# The constant $D/\mu$ in the closing radius of a showerhead hole

Dear colleague,

A long showerhead hole with absorbing walls suppresses avalanche growth at every gas pressure if its radius $R$ is smaller than

$$R_0=\frac{j}{E}\sqrt{\frac{\mathrm e\,B\,u}{A}} .\tag{1}$$

Here $E$ is the magnitude of the axial field, $j=$ 2.405 is the first zero of the Bessel function $J_0$, and $\mathrm e$ is the base of natural logarithms. The constants $A$ and $B$ belong to the ionization coefficient $\alpha=A\,p\,\exp(-Bp/E)$ at pressure $p$. The quantity $u=D/\mu$, in volts, is the ratio of the transverse diffusion coefficient of the electrons to their mobility.

Formula (1) treats $u$ as one number. I want to drop that assumption and let $u$ depend on $E/p$. The outcome depends on where you read $u$. If you read it at $E/p=B$, the first correction to the radius is quadratic in the logarithmic slope of $u$. If you read it elsewhere, the correction is linear in that slope.

**Where the assumption enters**

I keep the other premises fixed. The field is steady and uniform, and the gas temperature is constant. The electrons are in local equilibrium with the field, so $\alpha/p$ and $u$ are functions of $E/p$. Attachment, space charge, electron emission from the walls and axial diffusion are left out. The electron density $n$ vanishes at $r=R$. With $z$ pointing along the electron drift, the steady balance is

$$\mu E\,\frac{\partial n}{\partial z}=D\,\frac1r\frac{\partial}{\partial r}\!\left(r\frac{\partial n}{\partial r}\right)+\alpha\,\mu E\,n .$$

The fundamental radial mode $n\propto J_0(jr/R)\,\mathrm e^{gz}$ solves this equation with

$$g=\alpha-\frac{u}{E}\left(\frac{j}{R}\right)^2 .\tag{2}$$

Modes built on the higher zeros of $J_0$ have larger wall losses and therefore smaller $g$. The fundamental mode thus dominates far down a long hole, and "growth" in this letter means $g>0$ for that mode.

Now scan the pressure at fixed $E$ and $R$. In the loss term of equation (2), pressure can act through $u$ and through nothing else. If $u$ is constant, the loss plotted against $p$ is a horizontal line, and the hole is closed at every pressure when this line lies above the peak of $\alpha$. From

$$\frac{d\alpha}{dp}=A\left(1-\frac{Bp}{E}\right)\mathrm e^{-Bp/E}=0$$

the peak sits at $p=E/B$ and has the height $AE/(\mathrm eB)$. Setting the loss equal to this height gives formula (1).

This is the step that uses the assumption. A pressure scan at fixed field is also a scan of $E/p$, so a variable $u$ tilts the line. The pressure at which the hole is hardest to close then moves away from the peak of $\alpha$.

**The correction for a general $u(E/p)$**

Let $x=Bp/E$, so that $E/p=B/x$ and the peak of $\alpha$ is at $x=1$. Write $u_B$ for the value of $u$ at $E/p=B$, and set $u=u_B\,\mathrm e^{w(x)}$ with $w(1)=0$. From here on, $R_0$ means formula (1) with $u=u_B$. The condition $g<0$ becomes

$$R^2<\frac{j^2u}{E\alpha}=R_0^2\,\mathrm e^{F(x)-1},\qquad F(x)=x-\ln x+w(x).$$

It has to hold at every $x$, so the closing radius is

$$R_c=R_0\,\exp\!\left[\frac{F_{\min}-1}{2}\right],\tag{3}$$

where $F_{\min}$ is the lowest value of $F$ over all pressures. One consequence needs no expansion. Because $F(1)=1$, the minimum cannot exceed 1, and so $R_c\le R_0$. Whatever the shape of $u(E/p)$, its variation cannot enlarge the closing radius beyond the value obtained with $u_B$.

For the size of the reduction, define the logarithmic slope

$$s=\left.\frac{d\ln u}{d\ln(E/p)}\right|_{E/p=B}=-w'(1).$$

Take $w$ to be smooth and weak, with derivatives of the same small order as $s$, and let the lowest minimum of $F$ be the one near $x=1$. With $x=1+\delta$,

$$F=1-s\,\delta+\frac{\delta^2}{2}+\dots$$

The omitted terms, such as $w''(1)\,\delta^2/2$ and $\delta^3$, are of third order when $\delta$ is of order $s$. The minimum lies at $\delta=s$, where $F_{\min}=1-s^2/2$. Equation (3) then gives the first correction:

$$\frac{R_c}{R_0}\simeq 1-\frac{s^2}{4}.\tag{4}$$

The linear term is absent because $\alpha$ is flat at its peak. For positive $s$, raising the pressure from $E/B$ to $(1+s)E/B$ lowers $\alpha$ by the fraction $s^2/2$, while it lowers $u$, and with it the wall loss, by the fraction $s^2$. The avalanche gains the difference. For negative $s$ the same gain is found at a lower pressure.

**A closed form for a power law**

Suppose that $u=u_B\,(E/(pB))^s$ over the whole pressure range, with $s>-1$. Then $F=x-(1+s)\ln x$, which has its minimum at $x=1+s$, and

$$\frac{R_c}{R_0}=\exp\!\left[\frac{s-(1+s)\ln(1+s)}{2}\right]=1-\frac{s^2}{4}+\frac{s^3}{12}+\dots\tag{5}$$

The ratio contains neither $E$, $A$, $B$ nor $u_B$. Within this law, the relative correction is set by the slope $s$ alone.

**If $u$ is read at another reduced field**

Suppose the number you put into formula (1) was taken at $E/p=\theta B$. It is then $u_B\theta^s$, and the formula returns $R_\theta=R_0\,\theta^{s/2}$. The closing radius relative to this estimate is

$$\frac{R_c}{R_\theta}=\theta^{-s/2}\,\frac{R_c}{R_0}\simeq1-\frac{s}{2}\ln\theta .\tag{6}$$

This correction is linear in $s$. For positive $s$, a value of $u$ taken at too high a reduced field, $\theta>1$, makes the estimated radius too large.

**How large it is in a showerhead hole**

For your hydrogen showerhead I use a model molecular gas, because I have no measured coefficients to put in. The assumed parameters are $A=$ 4 $\mathrm{m^{-1}\,Pa^{-1}}$, $B=$ 100 $\mathrm{V\,m^{-1}\,Pa^{-1}}$, $u_B=$ 6 V and a power law with slope $s=$ 0.5. The results below are therefore the model's and not hydrogen's. The axial field in the hole is set to 1000 V/cm.

The peak of $\alpha$ then lies at 1000 Pa, and formula (1) gives $R_0=$ 0.486 mm. With variable $u$, the pressure that is hardest to close moves to 1500 Pa, and the closing radius becomes $R_c=$ 0.460 mm. The reduction is 5.27 percent of the radius, or 51.1 µm on the diameter. The quadratic estimate (4) gives 6.25 percent.

The closing radius is the minimum over all pressures of the limiting radius $j\sqrt{u/(E\alpha)}$, below which $g<0$. The figure shows this limiting radius against $p$ at 1000 V/cm, with the above $A$, $B$ and $u_B$, for constant $u$ and for the power law with $s=$ 0.5. Both curves pass through $R_0$ at $p=E/B$, but only the one for constant $u$ has its minimum there, while the other falls further, to $R_c$ at a higher pressure.

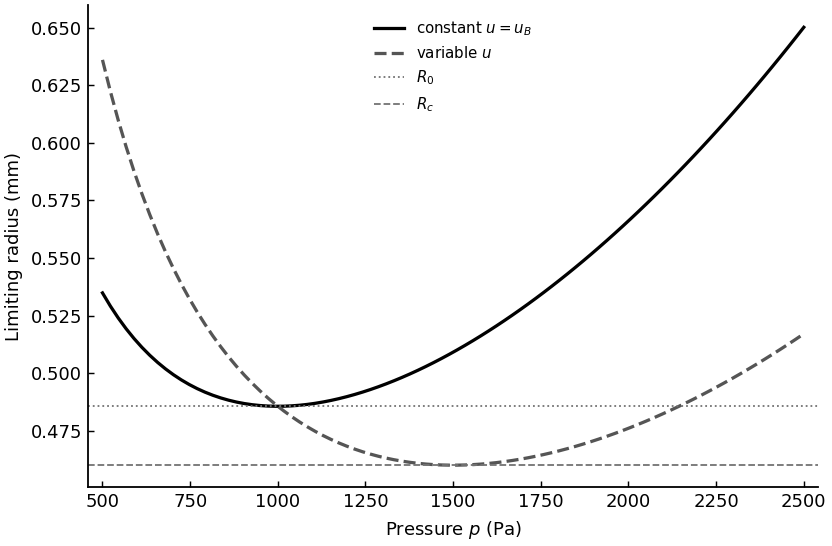

Since the slope is assumed, here is the same correction for two further assumed slopes:

| Slope $s$ | $R_c/R_0$ from (5) | $R_c/R_0$ from (4) |
|---|---|---|
| 0.25 | 0.986 | 0.984 |
| 0.5 | 0.947 | 0.938 |
| 0.75 | 0.892 | 0.859 |

The choice of reference matters more in this model. If $u$ is read at $\theta=$ 2, which at the same field means a pressure of 500 Pa, formula (1) returns 0.577 mm. The closing radius is smaller than this estimate by 20.3 percent.

**What the reduction means for a hole drilled to $R_0$**

Put $R=R_0$ into equation (2) with the power law. The growth coefficient becomes

$$g=\frac{AE}{B}\left[x\,\mathrm e^{-x}-\frac{x^{-s}}{\mathrm e}\right].$$

It is positive where $(1+s)\ln x>x-1$. For $s>0$ this is an interval that starts at $x=1$ and ends at the second root of $(1+s)\ln x=x-1$. In the model, a hole of radius $R_0$ therefore permits growth from 1000 Pa up to 2140 Pa, although formula (1) with $u=u_B$ puts this hole at the limit of closure.

At 1500 Pa the growth coefficient is 1.37 $\mathrm{cm^{-1}}$. Over a hole length of 10 mm, the fundamental mode is multiplied by 3.95. A hole with $R<R_c$ has $g<0$ at every pressure, and there this mode decays.

To apply the correction to your gas, you need $u$ at two reduced fields, $\theta_1B$ and $\theta_2B$, on either side of $B$. If the values are $u_1$ and $u_2$, the power law through them gives

$$s=\frac{\ln(u_2/u_1)}{\ln(\theta_2/\theta_1)},\qquad u_B=u_1\,\theta_1^{-s}.$$

The radius to stay below, with the power law holding over the pressures you scan, is then

$$R_c=\frac{j}{E}\sqrt{\frac{B\,u_B}{A}}\left(\frac{\mathrm e}{1+s}\right)^{(1+s)/2}.$$

For $s=0$ this expression returns formula (1).